# Energy and variance errors from one Gaussian at a nitrogen nucleus

Dear colleague,

Your variational Monte Carlo run on N$_2$ with Gaussian orbitals yields a mean energy with an ordinary standard error, and a variance without one. A single electron at one nitrogen nucleus, described by one Gaussian, shows why in closed form. I use atomic units (energies in hartree), a fixed nucleus and $M$ independent points drawn from $|\psi|^2$.

## The model

Take $\psi\propto e^{-ar^2}$ and $H=-\tfrac12\nabla^2-Z/r$. The local energy is

$$E_L=\frac{H\psi}{\psi}=3a-2a^2r^2-\frac Zr .$$

Its mean, $\tfrac32a-2Z\sqrt{2a/\pi}$, is smallest at $a=8Z^2/(9\pi)$. With $x=\sqrt a\,r$ and $e=E_L/a$, the charge then drops out:

$$e=3-2x^2-\frac{\kappa}{x},\qquad \kappa=\frac32\sqrt{\frac{\pi}{2}},\qquad p(x)=4\pi x^2\left(\frac2\pi\right)^{3/2}e^{-2x^2}.$$

Gaussian integrals give the mean and variance

$$\mu=-\frac32,\qquad s^2=\frac32(3\pi-7).$$

For $Z=7$ this means $a=13.9$, a mean energy of $-20.8$ hartree and a standard deviation of $26.4$ hartree per sample.

Close to the nucleus $e\approx-\kappa/x$, while the probability of a shell is proportional to $x^2dx$. Changing variables gives the density of $e$ for $e\to-\infty$:

$$P(e)\simeq\frac{C}{e^4},\qquad C=4\pi\kappa^3\left(\frac2\pi\right)^{3/2}=\frac{27\pi}{2}.$$

Large $x$ also gives negative $e$, but with exponentially small weight, so $C$ is unchanged.

## The mean energy

Since $s^2$ is finite, the central limit theorem applies: $z=\sqrt M(\bar e-\mu)/s$ tends to a standard normal variable. At fixed $M$, however, the far left tail comes from one large sample among the $M$. For $\zeta\to\infty$,

$$\Pr(z<-\zeta)\simeq M\,\frac{C}{3(\zeta s\sqrt M)^3}=\frac{C}{3s^3}\,\frac{1}{\sqrt M\,\zeta^3}.$$

This is the integral of a tail density $(C/s^3)M^{-1/2}z^{-4}$, with $C/s^3=6.11$ here. Its weight vanishes as $M$ grows.

## The variance

Let $y=(e-\mu)^2$. The same change of variables gives its density at large $y$ as $\tfrac12C\,y^{-5/2}$. The mean of $y$ is $s^2$, but the mean of $y^2$ diverges. For small $\delta>0$ the tail therefore controls the first correction:

$$\left\langle e^{-\delta(y-s^2)}\right\rangle=1+\frac C2\,\Gamma\!\left(-\tfrac32\right)\delta^{3/2}+o(\delta^{3/2}),\qquad \Gamma\!\left(-\tfrac32\right)=\frac{4\sqrt\pi}{3}.$$

(The $e$ with an exponent on the left is the base of natural logarithms.) Set $\delta=q/(BM^{2/3})$ and raise this to the power $M$. The limit is $\exp(q^{3/2}/3)$ if

$$B=(2\sqrt\pi\,C)^{2/3}=9\pi .$$

Replacing $\mu$ by the sample mean changes the variance estimate by order $1/M$, which disappears on the scale $M^{-1/3}$. Hence the sample variance $v_M$ of $e$ obeys

$$M^{1/3}\,\frac{v_M-s^2}{9\pi}\;\longrightarrow\;w\quad\text{in distribution},$$

where $w$ has the density

$$g(w)=-2e^{2w^3/3}\left[w\,\mathrm{Ai}(w^2)+\mathrm{Ai}'(w^2)\right],\qquad \int_{-\infty}^{\infty}g(w)\,e^{-qw}dw=e^{q^{3/2}/3}.$$

This is a stable law of index $3/2$, fully skewed to the right. Its right tail is $w^{-5/2}/(4\sqrt\pi)$, so its mean is zero and its variance is infinite.

Two consequences matter for your error bars:

- In the limit, $v_M$ lies below the true variance with probability $2/3$. Rare large overestimates restore the mean.
- You can quote an interval in place of a standard error: $|w|<1$ has probability $0.860$.

For the nitrogen model, the limit laws give these scales:

| $M$ | Standard error of energy (hartree) | Variance scale $9\pi a^2M^{-1/3}$ (hartree²) | Variance scale / true variance (%) |
|---|---|---|---|
| 10⁴ | 0.264 | 252 | 36.1 |
| 10⁶ | 0.0264 | 54.3 | 7.77 |
| 10⁸ | 0.00264 | 11.7 | 1.67 |

From one row to the next, the energy error falls by a factor of 10, the variance scale by 4.64.

$M$ is varied in the figure, which shows the variance scale divided by the true variance and the standard error of the energy divided by the magnitude of the mean energy. Both follow from the limit laws with $a$ fixed at $8Z^2/(9\pi)$, and $Z$ drops out of both ratios. The variance line lies higher throughout and falls less steeply, so the gap between the two relative errors widens as $M$ grows.

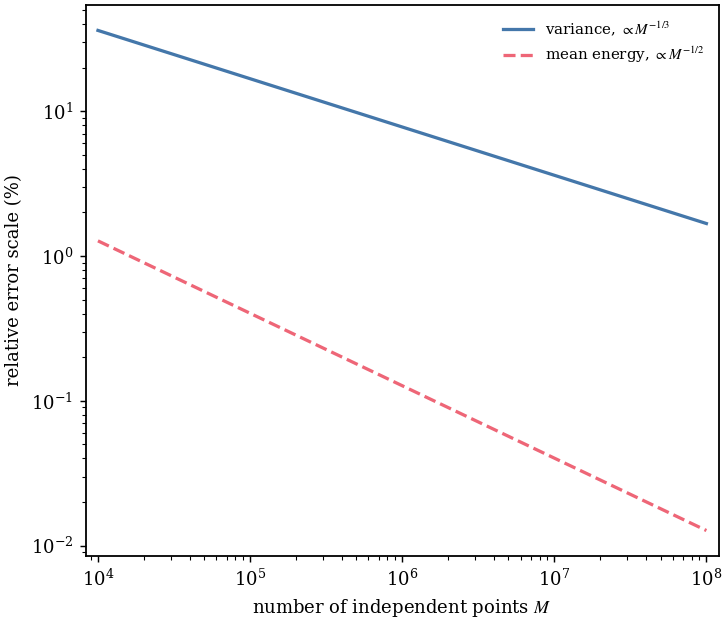

## Back to N$_2$

Suppose the local energy has finite variance and density tails $C_-/E^4$ on the left and $C_+/E^4$ on the right, with $C=C_-+C_+>0$. Squaring the deviation merges both tails, and the steps above give

$$v_M\approx\sigma^2+(2\sqrt\pi\,C)^{2/3}M^{-1/3}w .$$

Here $v_M$ and $\sigma^2$ are the sample and true variances of $E_L$. The model is the case $C_+=0$.

For a determinant of Gaussian orbitals without a correlation factor, three places supply such tails:

- **Nuclei.** $E_L\approx-Z/r$ adds $4\pi Z^3n(\mathbf R_A)$ to $C_-$ for each nucleus $A$, where $n$ is the electron density.
- **Contacts of opposite spins.** $E_L\approx1/r_{12}$, with volume element proportional to $r_{12}^2dr_{12}$, adds to $C_+$.
- **Smooth nodes.** At distance $d$, $|\Psi|^2\propto d^2$ and $E_L\propto1/d$ wherever $H\Psi\neq0$, which adds to both.

Under these premises, going from the one-electron model to N$_2$ changes $\sigma^2$ and $C$. The exponent $-1/3$, the law of $w$ and the probability $2/3$ carry over.